# Reading droplet depletion from wire-length scatter

## Data and question

I take a model ensemble of wide InAs wires, each growing under its own droplet. At $t=0$ every wire has $m=0$ marked layers, and I count the monolayers $m$ grown since then. Two separate sets of wires are stopped at two different times. The readings below are made up for this exercise and rounded as data are. The quoted errors are standard errors and include the rounding.

| Set | $t$ (s) | mean $\bar m$ | variance $v$ |
|---|---|---|---|
| 1 | 40 | 100.1 ± 0.1 | 42.8 ± 0.9 |
| 2 | 80 | 200.1 ± 0.1 | 49.3 ± 1.0 |

I want two parameters: the mean time per layer $\tau$, and the depletion strength $\varepsilon$, the fraction by which one layer's worth of material changes the nucleation rate. I treat the times as free of error and give all wires the same $\tau$ and $\varepsilon$.

## Model

The vapour supplies each droplet steadily with one layer's worth of material per time $\tau$. Each nucleation completes one layer at once and removes one layer's worth. With $s=t/\tau$, the droplet's surplus over its starting content is $s-m$ layers. I take the nucleation rate as linear in this surplus and equal to the supply rate at zero surplus:

$$\lambda=\frac{1}{\tau}\left[1+\varepsilon(s-m)\right],\qquad \varepsilon>0 .$$

A nucleation lowers the rate by $\varepsilon/\tau$, and the supply restores that amount over a time $\tau$. This is the antibunching.

Let $x=m-s$. Between nucleations $x$ falls at unit speed in $s$. At a nucleation it jumps by $+1$, with rate $1-\varepsilon x$ per unit $s$. Hence

$$\frac{d\langle x\rangle}{ds}=\langle 1-\varepsilon x\rangle-1=-\varepsilon\langle x\rangle ,$$

$$\frac{d\langle x^2\rangle}{ds}=\langle(1-\varepsilon x)(2x+1)-2x\rangle=1-\varepsilon\langle x\rangle-2\varepsilon\langle x^2\rangle .$$

Since $x(0)=0$, the first equation gives $\langle x\rangle=0$, so $\langle m\rangle=t/\tau$. The variance $V=\langle x^2\rangle$ then obeys $dV/ds=1-2\varepsilon V$ with $V(0)=0$:

$$V(s)=\frac{1-e^{-2\varepsilon s}}{2\varepsilon}<\frac{1}{2\varepsilon}.$$

For $\varepsilon\to0$ this returns the Poisson value $V=s$. For $\varepsilon>0$ the scatter saturates.

One point needs care. The linear rate turns negative for $x>1/\varepsilon$, where I must set it to zero. I used the unclipped rate above, and I bound the resulting shift below, once $\varepsilon$ is known.

## Inversion

The mean gives $\tau=t/\bar m$ and $s=\bar m$. For the variance I form $F=v/\bar m$ and $y=2\varepsilon\bar m$, so that

$$F=\frac{1-e^{-y}}{y}.$$

Its derivative is $-[1-(1+y)e^{-y}]/y^2$, which is negative because $e^y>1+y$ for $y>0$. $F$ therefore falls steadily from 1 to 0, and each $F$ between 0 and 1 belongs to one positive $y$.

To solve for it, I put $w=y-1/F$. Then $Fy=1-e^{-y}$ becomes $we^w=-e^{-1/F}/F$. The root $y=0$ has $w=-1/F<-1$ and lies on the lower branch of the Lambert function. The positive root lies on the principal branch $W_0$:

$$y=\frac1F+W_0\!\left(-\frac{e^{-1/F}}{F}\right),\qquad \varepsilon=\frac{y}{2\bar m}.$$

## How the errors carry through

Taking logarithms of $F(y)$ and differentiating,

$$\frac{d\ln F}{d\ln y}=\frac{y}{e^y-1}-1=-\frac1\kappa,\qquad \kappa=\frac{e^y-1}{e^y-1-y}.$$

With $d\ln F=d\ln v-d\ln\bar m$ and $d\ln\varepsilon=d\ln y-d\ln\bar m$, this gives

$$\frac{\delta\varepsilon}{\varepsilon}=-\kappa\,\frac{\delta v}{v}+(\kappa-1)\frac{\delta\bar m}{\bar m}.$$

The errors of $\bar m$ and $v$ come from the same wires and may be correlated. The triangle inequality for standard deviations covers any correlation, so to first order

$$\sigma_\varepsilon\le b=\varepsilon\left[\kappa\,\frac{\sigma_v}{v}+(\kappa-1)\frac{\sigma_{\bar m}}{\bar m}\right].$$

The factor $\kappa$ grows as $2/y$ for $y\to0$ and tends to 1 for large $y$. An early stop thus amplifies the error of the variance, while a stop near saturation passes it on almost unchanged in relative size. For $\tau$ the rule is $\sigma_\tau/\tau=\sigma_{\bar m}/\bar m$.

## Values

| Set | $\tau$ (s) | $F$ | $y$ | $\kappa$ | $\varepsilon$ | $b$ |
|---|---|---|---|---|---|---|
| 1 | 0.3996 | 0.428 | 2.03 | 1.44 | 0.01015 | 0.00031 |
| 2 | 0.3998 | 0.246 | 3.98 | 1.08 | 0.00995 | 0.00022 |

As a check on the first-order rule, I invert set 1 again with both data shifted by their full errors in the directions that add up. Half the spread of $\varepsilon$ is 0.00031, against $b=$ 0.00031.

The two values of $\varepsilon$ differ by less than $\sqrt{b_1^2+b_2^2}$. I take the errors of the two sets as independent and average with weights $w_i\propto1/b_i^2$, held fixed. The error of the average is then at most $(b_1^{-2}+b_2^{-2})^{-1/2}$. I average $\tau$ in the same way, with weights $1/\sigma_{\tau,i}^2$. The result is

$$\varepsilon=0.01002\pm0.00018,\qquad \tau=(0.39976\pm0.00018)\ \text{s}.$$

The variance therefore saturates at $1/(2\varepsilon)=$ 49.9 ± 0.89. Set 2 has reached a fraction 0.982 of this bound.

## The clipped rate

Let $P$ be the probability of $x>1/\varepsilon$. With the clipped rate, the mean of $e^x$ changes per unit $s$ by the average of

$$g(x)=e^x\left[(e-1)\max(0,1-\varepsilon x)-1\right].$$

For $x>1/\varepsilon$ this is negative. Below that, its maximum lies at $x^*=\left[1-1/(e-1)\right]/\varepsilon-1$ and equals

$$C=\varepsilon\left(1-e^{-1}\right)\exp\!\left[\frac1\varepsilon\left(1-\frac{1}{e-1}\right)\right].$$

So $\langle e^x\rangle\le1+Cs$, and Markov's inequality gives

$$P\le Q(s)=e^{-1/\varepsilon}+\varepsilon s\left(1-e^{-1}\right)\exp\!\left[-\frac{1}{(e-1)\varepsilon}\right].$$

Clipping adds $r=\max(0,\varepsilon x-1)$ to the linear rate. Layers form below $x=1/\varepsilon$, so $x<1/\varepsilon+1$ and $r<\varepsilon$. The mean equation becomes $d\langle x\rangle/ds=-\varepsilon\langle x\rangle+\langle r\rangle$, which gives $0\le\langle x\rangle\le Q$. In the variance equation the added terms are

$$-\varepsilon\langle x\rangle+\langle(2x+1)r\rangle-2\langle x\rangle\langle r\rangle ,$$

with magnitude at most $(2+3\varepsilon)Q$. Damping at rate $2\varepsilon$ then limits the shift of $V$ to $(1/\varepsilon+3/2)Q$. At the inferred $\varepsilon$ and the later time this is 7.6 × 10⁻²⁴, below the error of either measured variance. The unclipped formulas serve for this inversion.

## Forward check

I put the averaged parameters back into the model:

| Set | predicted mean | measured mean | predicted variance | measured variance |
|---|---|---|---|---|
| 1 | 100.1 | 100.1 | 43.2 | 42.8 |
| 2 | 200.1 | 200.1 | 49.0 | 49.3 |

All four residuals are smaller than the quoted standard errors. Without depletion the predicted variances would equal the means, so the measured variances fix $\varepsilon$ and the measured means fix $\tau$.

Does a single depletion strength account for both sets? The plot shows the variance $V(s)$ for the averaged $\varepsilon=0.01002$ and for half and twice this value, together with the measured variances at their measured means. Both points lie close to the middle curve, where the scatter is levelling off, and well away from the other two.

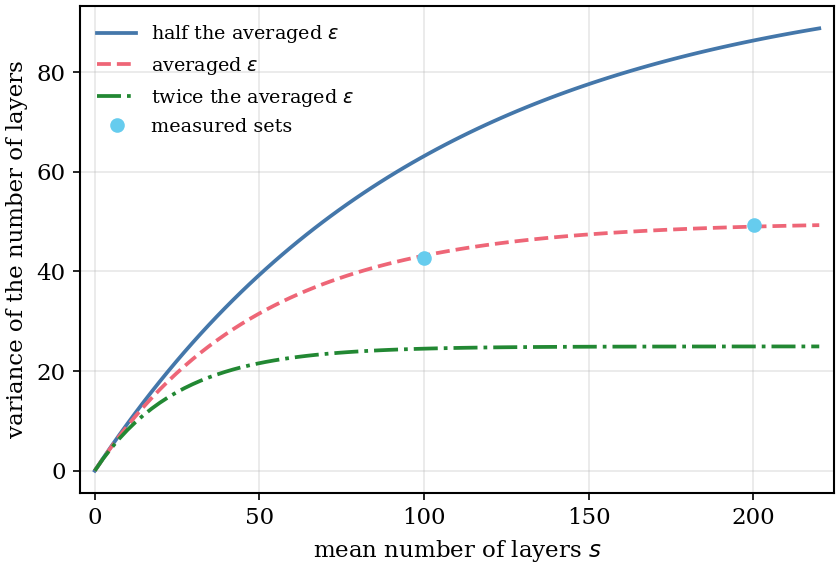

